Dear colleague,

A levitated particle receives random momentum kicks from the photons it scatters and from the gas molecules that hit it. One formula covers the average heating by both, and it gives, for each axis of your trap, the pressure below which the light is the stronger heater. I derive it in seven problems, each followed by its solution.

**Conventions.** The beam travels along $+z$ and is linearly polarised along $x$. Fields vary as $e^{-i\omega_0t}$ with peak amplitude $E_0$, and $k=\omega_0/c$. The particle has mass $m$ and angular trap frequencies $\Omega_i$ with $i=x,y,z$. The occupation $n_i$ counts motional quanta, $\hat{\mathbf n}$ is the direction of a scattered photon, and $P_\text{scat}$ is the scattered power. Scattering is elastic: the photon leaves with wavenumber $k$.

## Problem 1. From kicks to quanta

Independent kicks arrive at a constant rate $\Gamma$. Each adds a random momentum $q$ along one axis, with a distribution that does not depend on the motion. Find $dn/dt$ for a harmonic oscillator.

**Solution.** A kick acts as $e^{iqx/\hbar}$: it leaves $x$ unchanged and turns $p$ into $p+q$. The energy $H_0=p^2/2m+m\Omega^2x^2/2$ changes by $qp/m+q^2/2m$. Averaged over the kicks,

$$\frac{d\langle H_0\rangle}{dt}=\frac{\bar F\langle p\rangle}{m}+\frac{S}{2m},\qquad \bar F=\Gamma\langle q\rangle,\qquad S=\Gamma\langle q^2\rangle .$$

The mean force $\bar F$ moves the equilibrium to $\bar F/m\Omega^2$. The energy about this new equilibrium is

$$H'=H_0-\bar Fx+\frac{\bar F^2}{2m\Omega^2}.$$

Since $d\langle x\rangle/dt=\langle p\rangle/m$, the added term $-\bar Fx$ contributes $-\bar F\langle p\rangle/m$ and cancels the first term above. With $n=\langle H'\rangle/\hbar\Omega-1/2$,

$$\boxed{\frac{dn}{dt}=\frac{S}{2m\hbar\Omega}}$$

Notice that $S$ contains the full mean square $\langle q^2\rangle$, not the variance of a single kick. Even if all kicks were equal, their random arrival times would heat the oscillator. This is the shot noise of the force.

## Problem 2. Where the photons go

The induced dipole oscillates along $x$. Find the mean squares of $\hat n_x,\hat n_y,\hat n_z$ for its scattered photons.

**Solution.** The far field is proportional to the part of the dipole perpendicular to $\hat{\mathbf n}$, so the intensity is proportional to $1-\hat n_x^2$. Its integral over all directions is $4\pi-4\pi/3=8\pi/3$. The probability density per solid angle is therefore

$$w(\hat{\mathbf n})=\frac{3}{8\pi}\left(1-\hat n_x^2\right).$$

With $u=\hat n_x$ and the azimuth about $x$ integrated out,

$$\langle\hat n_x^2\rangle=\frac34\int_{-1}^{1}(1-u^2)u^2\,du=\frac34\left(\frac23-\frac25\right)=\frac15 .$$

The pattern is symmetric about $x$, and $\hat n_x^2+\hat n_y^2+\hat n_z^2=1$. Hence

$$\langle\hat n_y^2\rangle=\langle\hat n_z^2\rangle=\frac12\left(1-\frac15\right)=\frac25 .$$

Because $w(\hat{\mathbf n})=w(-\hat{\mathbf n})$, each mean $\langle\hat n_i\rangle$ vanishes. The smallest recoil noise from emission lies along the polarisation, where the dipole does not radiate.

## Problem 3. Recoil heating in a plane wave

Let the incident light be a plane wave in a coherent state, and let the scattering events be independent. Assume that a separate, noiseless harmonic potential holds the particle. Find the heating rate on each axis.

**Solution.** Scattering removes a photon of momentum $\hbar k\hat{\mathbf z}$ and creates one of momentum $\hbar k\hat{\mathbf n}$. The particle receives

$$\mathbf q=\hbar k(\hat{\mathbf z}-\hat{\mathbf n}),\qquad \Gamma=\frac{P_\text{scat}}{\hbar\omega_0}.$$

Define $\xi_i=\langle q_i^2\rangle/(\hbar k)^2$. Across the beam, Problem 2 gives $\xi_x=1/5$ and $\xi_y=2/5$. Along the beam,

$$\xi_z=\langle(1-\hat n_z)^2\rangle=1-2\langle\hat n_z\rangle+\langle\hat n_z^2\rangle=1+\frac25=\frac75 .$$

You can check the sum: $|\hat{\mathbf z}-\hat{\mathbf n}|^2=2-2\hat n_z$ has mean 2, and $1/5+2/5+7/5=2$.

Now insert $S_i=\Gamma(\hbar k)^2\xi_i=\xi_i\hbar\omega_0P_\text{scat}/c^2$ into Problem 1:

$$\boxed{\left.\frac{dn_i}{dt}\right|_\text{recoil}=\frac{\xi_i\,P_\text{scat}\,\omega_0}{2mc^2\,\Omega_i}}$$

The $\hbar$ has cancelled. The energy added per second is proportional to $\hbar$, and so is the size of one motional quantum.

## Problem 4. The same heating in a focus

Your trap is a focused beam, in which the incident photon has no single momentum along $z$. Let the incident amplitude, divided by its value at the focus, be $u(\mathbf r)$, with $u(0)=1$. Find $\xi_i$ for small motion about the focus, and evaluate it for a paraxial Gaussian beam of waist $w_0$.

**Solution.** Use the Born–Markov master equation. A photon scattered into $\hat{\mathbf n}$ acts on the particle through the jump operator

$$L_{\hat n}(\mathbf r)=\sqrt{\Gamma w(\hat{\mathbf n})}\;u(\mathbf r)\,e^{-ik\hat{\mathbf n}\cdot\mathbf r},$$

where $\Gamma$ is the scattering rate at the focus. The conservative trap potential belongs to the Hamiltonian.

*What a kick looks like.* Take one coordinate $x$, which may stand for any axis, and set the others to zero. Kicks as in Problem 1 multiply the density matrix element $\rho(x,x')$ by the rate

$$\Gamma\left\langle e^{iq(x-x')/\hbar}-1\right\rangle=\frac{i\bar F}{\hbar}(x-x')-\frac{S}{2\hbar^2}(x-x')^2+\dots$$

The noise strength $S$ can therefore be read from the real quadratic term.

*What a jump looks like.* A jump operator that depends on position gives the rate

$$L(x)L^*(x')-\tfrac12|L(x)|^2-\tfrac12|L(x')|^2 .$$

Insert $L=L_0+L_1x+L_2x^2/2$. To second order the result is

$$i\,\mathrm{Im}(L_1L_0^*)(x-x')-\tfrac12|L_1|^2(x-x')^2+\tfrac i2\,\mathrm{Im}(L_2L_0^*)(x^2-x'^2).$$

The first term is a mean force. The last has the form of a harmonic potential and could shift the trap frequency. The middle term is the noise. Comparison with the kicks, summed over the scattering directions, gives

$$S_i=\hbar^2\int d^2\hat n\,\left|\partial_iL_{\hat n}\right|^2_{\mathbf r=0}=\hbar^2\Gamma\left\langle\left|\partial_iu-ik\hat n_i\right|^2\right\rangle .$$

The cross term is linear in $\hat n_i$ and averages to zero, so

$$\xi_i=\frac{|\partial_iu(0)|^2}{k^2}+\langle\hat n_i^2\rangle .$$

For a plane wave $\partial_zu=ik$, and this returns $7/5$.

*The Gaussian beam.* With Rayleigh length $z_R=kw_0^2/2$, the paraxial solution is

$$u=\frac{e^{ikz}}{1+iz/z_R}\exp\left[-\frac{x^2+y^2}{w_0^2(1+iz/z_R)}\right].$$

At the focus $\partial_xu=\partial_yu=0$, so the two transverse values stay at $1/5$ and $2/5$. Along the axis

$$\partial_zu(0)=i\left(k-\frac1{z_R}\right)=ikA,\qquad A=1-\frac1{kz_R},$$

$$\boxed{\xi_z=\frac25+A^2}$$

The term $-1/z_R$ is the slope of the Gouy phase: the phase advances more slowly through the focus than in a plane wave. For $kz_R>1$, $A$ lies between 0 and 1, and $\xi_z$ lies below $7/5$. The second derivatives of $u$ at the focus are real, and so is the mixed term $-2ik\hat n_z\partial_zu=2k^2A\hat n_z$. The frequency-shifting term therefore vanishes on each axis.

## Problem 5. Scattered power and trap frequencies

The particle is a lossless sphere of radius $R$ and real relative permittivity $\varepsilon$, treated as a point dipole. The beam power is $P$. Find $P_\text{scat}$ and the trap frequencies.

**Solution.** The Clausius–Mossotti relation gives the polarisability

$$\alpha=4\pi\varepsilon_0R^3\beta,\qquad \beta=\frac{\varepsilon-1}{\varepsilon+2}.$$

*Scattered power.* A dipole of amplitude $\alpha E_0$ has the far field $k^2\alpha E_0\sin\theta/(4\pi\varepsilon_0r)$, where $\theta$ is measured from $x$. Its intensity is $\varepsilon_0c/2$ times the square of that field. Integration over the sphere, with $\int\sin^2\theta\,d^2\hat n=8\pi/3$, gives

$$P_\text{scat}=\frac{ck^4\alpha^2E_0^2}{12\pi\varepsilon_0}=\sigma I_0,\qquad \sigma=\frac{k^4\alpha^2}{6\pi\varepsilon_0^2},$$

where $I_0=\varepsilon_0cE_0^2/2$ is the intensity at the focus. For the Gaussian beam, $I_0=2P/\pi w_0^2$.

*Frequencies.* The time-averaged dipole energy is $U=-\alpha|E|^2/4=-\alpha I/(2\varepsilon_0c)$. Near the focus

$$I\approx I_0\left(1-\frac{2(x^2+y^2)}{w_0^2}-\frac{z^2}{z_R^2}\right).$$

Matching $U$ to $m\Omega_i^2r_i^2/2$ gives

$$\Omega_x^2=\Omega_y^2=\frac{2\alpha I_0}{\varepsilon_0cm\,w_0^2},\qquad \Omega_z^2=\frac{\alpha I_0}{\varepsilon_0cm\,z_R^2}.$$

*Displacement.* The mean scattering force is $\hbar kA\Gamma=AP_\text{scat}/c$. In the harmonic trap it pushes the particle downstream by $z_0$, with

$$\frac{z_0}{z_R}=\frac{AP_\text{scat}}{cm\Omega_z^2z_R}=\frac{Ak^4\alpha z_R}{6\pi\varepsilon_0}.$$

Problem 4 was evaluated at the focus, so its premise is that this ratio is small. Problem 7 checks it for your trap.

## Problem 6. Heating by the gas

The sphere sits in a gas of molecular mass $m_g$, pressure $p$ and temperature $T$. The mean free path is much longer than $R$, and $m\gg m_g$. Each molecule that hits the surface leaves it diffusely, with the flux distribution of a gas at the same $T$ and no memory of its arrival. Find the heating rate of a sphere whose speed is negligible beside the molecular speeds.

**Solution.** The number of hits per area and time is the Maxwellian flux

$$J=\frac{p}{k_BT}\sqrt{\frac{k_BT}{2\pi m_g}}=\frac{p}{\sqrt{2\pi m_gk_BT}} .$$

*One hit.* Let $v_1$ and $v_2$ be the normal speeds before and after the hit. Fast molecules arrive more often, so both speeds follow a density proportional to $v\,e^{-m_gv^2/2k_BT}$. Its moments are

$$\langle v\rangle=\sqrt{\frac{\pi k_BT}{2m_g}},\qquad \langle v^2\rangle=\frac{2k_BT}{m_g}.$$

The normal velocity reverses, so its change is $v_1+v_2$. The two speeds are independent, which gives

$$\langle(v_1+v_2)^2\rangle=2\langle v^2\rangle+2\langle v\rangle^2=(4+\pi)\frac{k_BT}{m_g}.$$

Each of the two tangential components changes by the difference of two independent thermal velocities, with mean square $2k_BT/m_g$. Together they add $4k_BT/m_g$.

*The whole surface.* By symmetry, each fixed axis receives one third of the total mean square $(8+\pi)k_BT/m_g$. Multiply by $m_g^2$ and by the hit rate $4\pi R^2J$:

$$S_\text{gas}=\frac{4\pi R^2}{3}(8+\pi)\,p\,\sqrt{\frac{m_gk_BT}{2\pi}},\qquad \left.\frac{dn_i}{dt}\right|_\text{gas}=\frac{S_\text{gas}}{2m\hbar\Omega_i}.$$

This is the heating term without gas damping, in keeping with the premise of negligible particle speed. Unlike the light, the gas kicks all three axes equally.

## Problem 7. A nanodiamond in nitrogen

Your beam has a wavelength of 1550 nm, a power of 0.2 W and a waist of 1000 nm. The chamber holds N$_2$, of molecular mass 28 amu, at 300 K and 4 × 10⁻⁷ Pa. The sphere has a radius of 40 nm. For the model nanodiamond I assume a relative permittivity of 5.7 and a density of 3500 kg/m³.

(a) At what pressure do light and gas heat an axis equally? (b) Which heater is stronger on each axis? (c) What changes if you load a model silicon sphere of the same radius, with an assumed relative permittivity of 12 and an assumed density of 2300 kg/m³?

**Solution.** *(a)* Both heating rates carry the factor $1/(2m\hbar\Omega_i)$, so the comparison is between $S_i$ and $S_\text{gas}$. Setting them equal gives the crossover pressure

$$p_i^*=\frac{3\,\xi_i\,\hbar\omega_0P_\text{scat}}{4\pi R^2(8+\pi)\,c^2\sqrt{m_gk_BT/2\pi}} .$$

With $P_\text{scat}=\sigma I_0$ and $\sigma=(8\pi/3)k^4R^6\beta^2$ this becomes

$$\boxed{p_i^*=\frac{2\,\xi_i\,\hbar\omega_0\,k^4R^4\beta^2I_0}{(8+\pi)\,c^2\sqrt{m_gk_BT/2\pi}}}$$

Particle mass and trap frequency have dropped out. At fixed intensity the crossover pressure grows as $R^4$: the scattered power grows as $R^6$ and the surface that collects molecules as $R^2$. The ratio of recoil heating to gas heating on an axis is $p_i^*/p$.

*(b)* The focus has an intensity of 1.27 × 10¹¹ W/m² and a Rayleigh length of 2030 nm. This gives $A=$ 0.878 and $\xi_z=$ 1.17, against $7/5$ in a plane wave. The nanodiamond scatters 4.40 × 10⁻⁷ W. Its displacement ratio $z_0/z_R$ is 0.0125, and that of the silicon sphere is 0.0161. The formulas of Problems 3 to 6 then give the following rates.

| Model sphere, axis | $\Omega_i/2\pi$ (kHz) | Recoil (quanta/s) | N$_2$ (quanta/s) | $p_i^*$ (Pa) |
|---|---|---|---|---|
| Nanodiamond, $x$ | 106 | 950 | 1250 | 3.03 × 10⁻⁷ |
| Nanodiamond, $y$ | 106 | 1900 | 1250 | 6.06 × 10⁻⁷ |
| Nanodiamond, $z$ | 37.0 | 1.60 × 10⁴ | 3590 | 1.78 × 10⁻⁶ |
| Silicon, $x$ | 148 | 1710 | 1360 | 5.02 × 10⁻⁷ |
| Silicon, $y$ | 148 | 3420 | 1360 | 1.00 × 10⁻⁶ |
| Silicon, $z$ | 51.8 | 2.87 × 10⁴ | 3910 | 2.94 × 10⁻⁶ |

For the nanodiamond at your pressure, nitrogen is the stronger heater along the polarisation, while photon recoil is stronger along $y$ and along the beam. At this pressure, the stronger heater of the nanodiamond thus depends on the axis.

The crossover pressure $p_i^*$ of the model nanodiamond is plotted here against its radius for the three axes, with the beam held at 1550 nm, 0.2 W and a waist of 1000 nm, and the N$_2$ at 300 K. Below a curve recoil is the stronger heater on that axis, and above it the gas is. The lines for your pressure of 4 × 10⁻⁷ Pa and your radius of 40 nm cross between the $x$ and $y$ curves; at the same pressure, a somewhat larger sphere would have recoil as the stronger heater on all three axes.

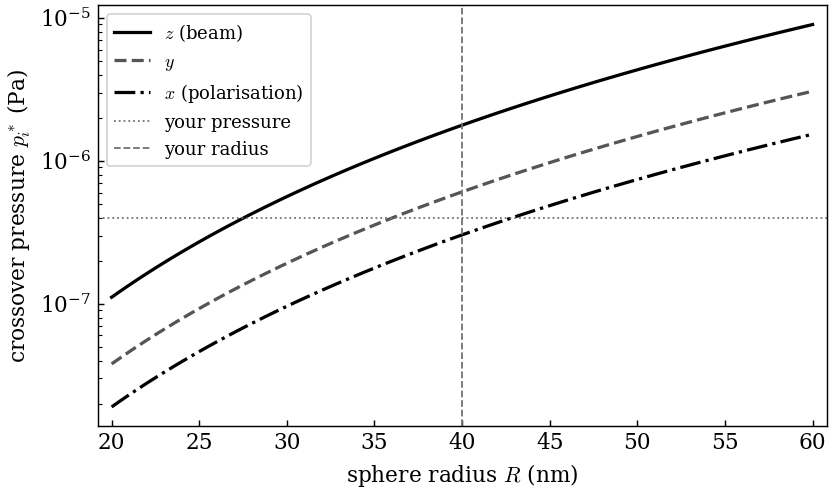

*(c)* At equal radius and intensity the crossover pressure scales with $\beta^2$. Going from the model nanodiamond to the model silicon sphere multiplies it by 1.66. That is enough to bring the $x$ axis across: for silicon at the same pressure, recoil is the stronger heater on all three axes. The density, which differs between the two spheres, changes the rates in the table but has no influence on which heater wins.

To make recoil the stronger heater of the nanodiamond on every axis too, lower the N$_2$ pressure below its smallest crossover value, 3.03 × 10⁻⁷ Pa, set by the $x$ axis.